# Appendix: Limits and scaling of the radial Lévêque law

## Premises and dimensionless groups

A central nozzle feeds a volume flow $Q$ between fixed discs at $z=0$ and $z=h$. The gas is isothermal and incompressible, has kinematic viscosity $\nu$, and carries a dilute precursor of diffusivity $D$ that does not react in the gas. The flow is laminar, axisymmetric and developed. The face $z=0$ is inert up to the radius $r_0\gg h$, where the concentration is $c_0$. Beyond $r_0$ it consumes the flux $N=D\,\partial_zc=kc$, with rate constant $k$. The opposite disc is inert.

By linearity $N\propto c_0$. The seven quantities $r,r_0,h,Q,D,\nu,k$ involve two dimensions, so $\mathrm{Sh}=Nh/(Dc_0)$ depends on five groups:

$$\xi=\frac{\pi D(r^2-r_0^2)}{Qh},\quad \rho=\frac r{r_0},\quad \mathrm{Da}=\frac{kh}{D},\quad \varepsilon=\frac{Qh}{2\pi\nu r^2},\quad \mathrm{Pe}=\frac{Q}{2\pi hD}.$$

The base problem omits inertia ($\varepsilon\to0$) and radial diffusion ($\mathrm{Pe}\to\infty$) and makes the face perfectly absorbing ($\mathrm{Da}\to\infty$). With $y=z/h$, the radial velocity is $u=Uw(y)$, where $U=Q/(2\pi rh)$ and $w=6y(1-y)$. For $\theta=c/c_0$, the balance $u\,\partial_rc=D\,\partial_z^2c$ becomes

$$w\,\partial_\xi\theta=\partial_y^2\theta,\qquad \theta(0,y)=1,\quad \theta(\xi,0)=0,\quad \partial_y\theta(\xi,1)=0. \tag{1}$$

Hence $\mathrm{Sh}=\partial_y\theta(\xi,0)$ depends on $\xi$ alone, and the captured fraction of the feed is $Y=\int_0^\xi\mathrm{Sh}\,d\xi'$.

## Small ξ: the thin layer

With $\delta=(3\xi/2)^{1/3}$ and $\eta=y/\delta$, equation (1) reads

$$3\eta(1-\delta\eta)(\delta\,\partial_\delta-\eta\,\partial_\eta)\theta=\partial_\eta^2\theta.$$

For $\delta\ll1$ put $\theta=\theta_0+\delta\theta_1+\dots$, with $\theta\to1$ as $\eta\to\infty$. At lowest order $\theta_0''+3\eta^2\theta_0'=0$, so $\theta_0'=e^{-\eta^3}/G$ with $G=\Gamma(4/3)$. Thus $\mathrm{Sh}_L=1/(G\delta)=C\xi^{-1/3}$, with $C=$ 0.9783. In dimensional form this is the radial Lévêque law,

$$N_L=K\,c_0D^{2/3}\left[\frac{6Q}{\pi h^2(r^2-r_0^2)}\right]^{1/3}, \tag{2}$$

where $K=1/(9^{1/3}G)=$ 0.538.

The curvature of the velocity profile enters at the next order:

$$\theta_1''+3\eta^2\theta_1'-3\eta\theta_1=3\eta^3\theta_0',\qquad \theta_1=-\tfrac15\left[\eta^2\theta_0'+\eta(1-\theta_0)\right].$$

This solution vanishes at both ends and has $\theta_1'(0)=-1/5$. Therefore

$$\mathrm{Sh}=\mathrm{Sh}_L-\tfrac15+O(\delta),\qquad Y\simeq\frac{\delta^2}{G}-\frac\xi5. \tag{3}$$

## Large ξ: depletion

Equation (1) separates into modes $\phi(y)e^{-\lambda\xi}$, with $\phi''+\lambda w\phi=0$ and $\phi(0)=\phi'(1)=0$. Set $t=2y-1$, $\mu^2=3\lambda/8$ and $a=(1-\mu)/4$. In terms of Kummer's function $M$, the even and odd solutions are

$$E=e^{-\mu t^2/2}M(a,\tfrac12,\mu t^2),\qquad J=t\,e^{-\mu t^2/2}M(a+\tfrac12,\tfrac32,\mu t^2).$$

The combination $\phi=E(t)J(1)+J(t)E(1)$ vanishes on the absorbing face, and the other boundary condition requires $(EJ)'=0$ at $t=1$. The lowest roots give $\lambda_1=$ 2.430 and $\lambda_2=$ 23.6. Projecting the uniform feed on the first mode with weight $w$ yields

$$1-Y\simeq Be^{-\lambda_1\xi},\qquad \mathrm{Sh}\simeq\lambda_1Be^{-\lambda_1\xi},\qquad B=\frac{\left(\int_0^1w\phi\,dy\right)^2}{\int_0^1w\phi^2dy}, \tag{4}$$

with $B=$ 0.896. The next mode adds a relative correction of order $e^{-(\lambda_2-\lambda_1)\xi}$.

The ratio of the flux (4) to the flux (2) varies as $\xi^{1/3}e^{-\lambda_1\xi}$ and peaks at the value 0.82, so the two asymptotes do not intersect. We define the crossover as their closest approach in ratio, $\xi_\times=1/(3\lambda_1)=$ 0.137. There (3) gives $Y=$ 0.363 and (4) gives $Y=$ 0.358.

The first depletion mode runs below the Lévêque line throughout the logarithmic plot of Sh against $\xi$, comes closest to it at $\xi_\times=$ 0.137, and then falls away exponentially. The profile correction in (3) lowers the thin-layer flux by $1/5$ and closes part of the gap at the crossover. All three curves are asymptotes of the base problem (1), with (2) and (3) applying to the left of $\xi_\times$ and (4) to the right.

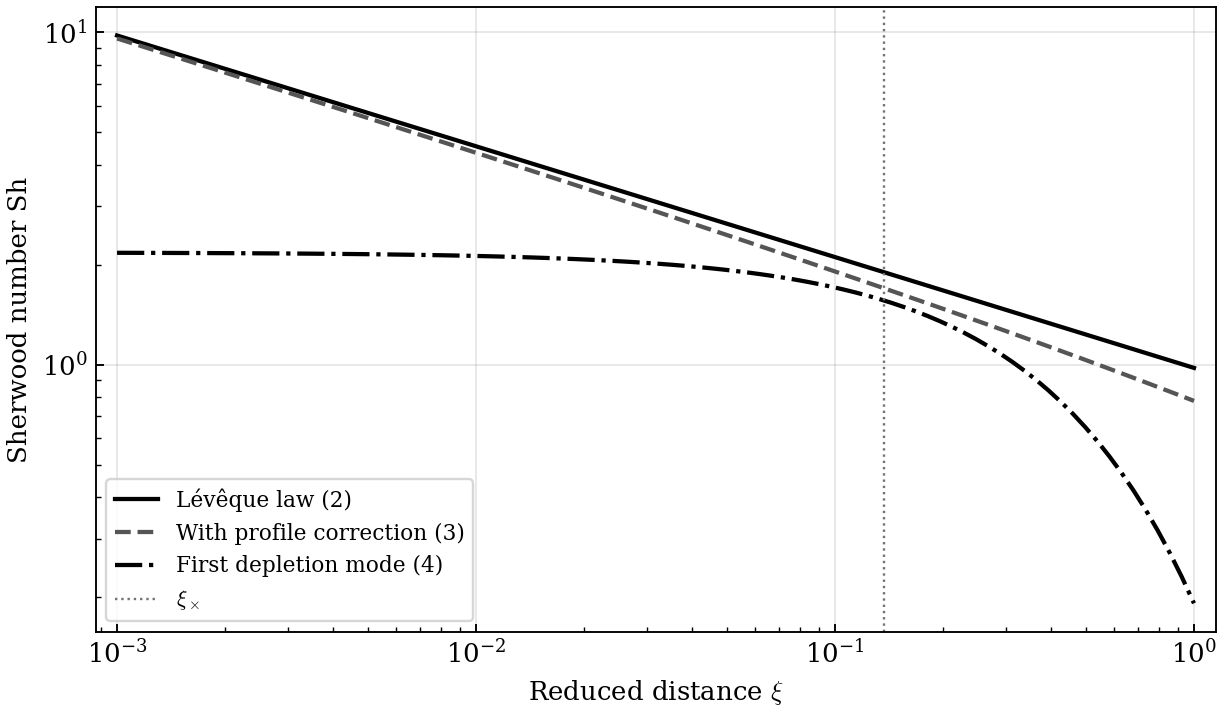

## Radius ratio

With $x=r-r_0$, the law contains $r^2-r_0^2=x(2r_0+x)$. Its two limits are

$$N_L\propto(2r_0x)^{-1/3}\left(1-\frac{x}{6r_0}+\dots\right)\quad(x\ll r_0),$$

$$N_L\propto r^{-2/3}\left(1+\frac{1}{3\rho^2}+\dots\right)\quad(\rho\gg1).$$

The terms $2r_0x$ and $x^2$ are equal at $\rho=3$, the crossover between the exponents $-1/3$ and $-2/3$.

## Surface kinetics

For finite Da the wall condition is $\partial_y\theta=\mathrm{Da}\,\theta$. In the thin layer $w\simeq6y$, and the Laplace transform ($\xi\to p$) of $1-\theta$ is proportional to the Airy function $\mathrm{Ai}[(6p)^{1/3}y]$. Its logarithmic derivative at the wall is $-\kappa p^{1/3}$, with $\kappa=C\,\Gamma(2/3)$, so the transformed flux is

$$\widehat{\mathrm{Sh}}=\frac{\kappa p^{-2/3}}{1+\kappa p^{1/3}/\mathrm{Da}}.$$

Define $\Lambda=\mathrm{Da}/\mathrm{Sh}_L=kc_0/N_L$ and $\sigma=\Lambda/\Gamma(2/3)$. Inversion term by term in $p^{-1/3}$ gives a series, and inversion along the negative real axis gives an integral:

$$\frac N{N_L}=\Lambda\sum_{n=0}^\infty\frac{(-\sigma)^n}{\Gamma(1+n/3)}=\frac1G\int_0^\infty\frac{e^{-v^3}\,dv}{1+v/\sigma+v^2/\sigma^2}.$$

The series supplies the limit of small $\Lambda$, and the integral that of large $\Lambda$:

$$N=kc_0\left[1-\frac{3\sqrt3}{2\pi}\Lambda+O(\Lambda^2)\right],\qquad N=N_L\left[1-\frac b\Lambda+O(\Lambda^{-3})\right], \tag{5}$$

where $b=\Gamma(2/3)^2/\Gamma(1/3)=$ 0.684. The leading terms cross at $\Lambda=1$, that is at $\xi_k=(C/\mathrm{Da})^3$, where $N/N_L=$ 0.531. The Lévêque window $\xi_k\ll\xi\ll\xi_\times$ therefore requires Da to be much greater than $C(3\lambda_1)^{1/3}=$ 1.90.

In the depleted regime, kinetics changes the decay constant to $\lambda_k$. For small Da the mode is $\phi\simeq1+\mathrm{Da}\,(y-y^3+y^4/2)$, and the balance $\lambda_k\int_0^1w\phi\,dy=\mathrm{Da}\,\phi(0)$ gives $\lambda_k\simeq\mathrm{Da}\,(1-13\,\mathrm{Da}/35)$. For large Da, Green's identity with the absorbing mode gives $\lambda_1-\lambda_k\simeq\phi'(0)^2/(\mathrm{Da}\int_0^1w\phi^2dy)$. Since $\phi'(0)=\lambda_1\int_0^1w\phi\,dy$, this is $\lambda_k\simeq\lambda_1(1-\lambda_1B/\mathrm{Da})$.

## Inertia

Put $u=U(w+\varepsilon g)$ in the thin-gap momentum equation. The convective acceleration $-U^2w^2/r$ gives $g''=A-w^2$, where the constant $A$ represents the pressure gradient. No slip and $\int_0^1g\,dy=0$ fix $A=54/35$ and $g'(0)=-6/35$. To first order the wall shear rate is then $\gamma=(6U/h)(1-\varepsilon/35)$.

For any positive $\gamma(r)$, the coordinate $Z=z\sqrt{r\gamma}$ is constant on streamlines near the wall. With $S=\int_{r_0}^r r'\sqrt{r'\gamma}\,dr'$, the thin-layer equation becomes $Z\,\partial_Sc=D\,\partial_Z^2c$, which $\theta_0$ solves with $\eta=Z/(9DS)^{1/3}$. An absorbing face thus receives $N=Dc_0\sqrt{r\gamma}/[G(9DS)^{1/3}]$. Expansion in $\varepsilon$ gives

$$\frac N{N_L}\simeq1-\frac{\varepsilon}{70}\left[1-\frac{2\rho^2\ln\rho}{3(\rho^2-1)}\right]. \tag{6}$$

The first-order shear term equals the leading one at $\varepsilon=35$, or $r_I=[Qh/(70\pi\nu)]^{1/2}$. The expansion presupposes $r_0^2\gg r_I^2$. Because $\varepsilon\xi=(D/2\nu)(1-\rho^{-2})$ contains neither $Q$ nor $h$, lowering $\xi$ through either raises $\varepsilon$ by the same factor.

## Radial diffusion

The layer varies over $x$ radially and over $h\delta$ axially, so radial diffusion is of order $(h\delta/x)^2$ relative to axial diffusion. For $x\ll r_0$ this ratio is $(x_e/x)^{4/3}$, with

$$x_e=\left(\frac{3r_0h}{2\,\mathrm{Pe}}\right)^{1/2}.$$

Equation (1) presupposes $x\gg x_e$, which excludes the divergence of (2) at $r_0$.

## Trimethylaluminium in hydrogen

Take an ideal gas at 700 K and pressure $P=$ 10 kPa, with a trimethylaluminium mole fraction of 0.0001. Let $Q=$ 0.02 m³/s at these conditions, $h=$ 1 cm and $r_0=$ 5 cm. The precursor is modelled as a single species, with the assumed parameters $D=$ 15 cm²/s, $\nu=$ 45 cm²/s and $k=$ 5 m/s. All results below belong to this model.

Then $c_0=$ 1.03 × 10¹⁴ cm⁻³, Pe = 212, Da = 33.3 and $\varepsilon(r_0)=$ 2.83. The table lists (2) and its first-order relative corrections, each taken separately. The last column is the order of the omitted radial diffusion, without coefficient or sign.

| $r$ (cm) | $\xi$ | $N_L$ (cm⁻² s⁻¹) | Profile, (3) | Kinetics, (5) | Inertia, (6) | $(h\delta/x)^2$ |
|---|---|---|---|---|---|---|
| 6 | 0.0259 | 5.13 × 10¹⁵ | -6.1 % | -6.8 % | -1.7 % | 0.11 |
| 7 | 0.0565 | 3.96 × 10¹⁵ | -7.8 % | -5.2 % | -1.1 % | 0.048 |
| 8 | 0.0919 | 3.36 × 10¹⁵ | -9.2 % | -4.5 % | -0.8 % | 0.030 |

The inertial radius $r_I=$ 1.42 cm lies inside $r_0$. The kinetic crossover falls at $x=$ 0.011 mm, within the excluded edge zone of width $x_e=$ 1.9 mm. The Lévêque window is thus bounded by radial diffusion on the inside and by depletion at $r=$ 9.12 cm on the outside. That radius is below $3r_0$, so depletion sets in before the $r^{-2/3}$ regime is reached.

The profile and kinetic corrections, $-1/(5\,\mathrm{Sh}_L)$ and $-b\,\mathrm{Sh}_L/\mathrm{Da}$, have a product independent of radius. The magnitude of their sum is therefore least where they are equal, at $r=$ 6.17 cm, where it is $2\sqrt{b/(5\,\mathrm{Da})}=$ 12.8 %.

Finally, hold the temperature, molar flow, mole fraction and $k$ fixed, and assume $D,\nu\propto1/P$. Then $Q\propto1/P$ and $c_0\propto P$, so $N_L$, $\xi$, $\varepsilon$ and Pe are independent of pressure, while $\mathrm{Da}\propto P$.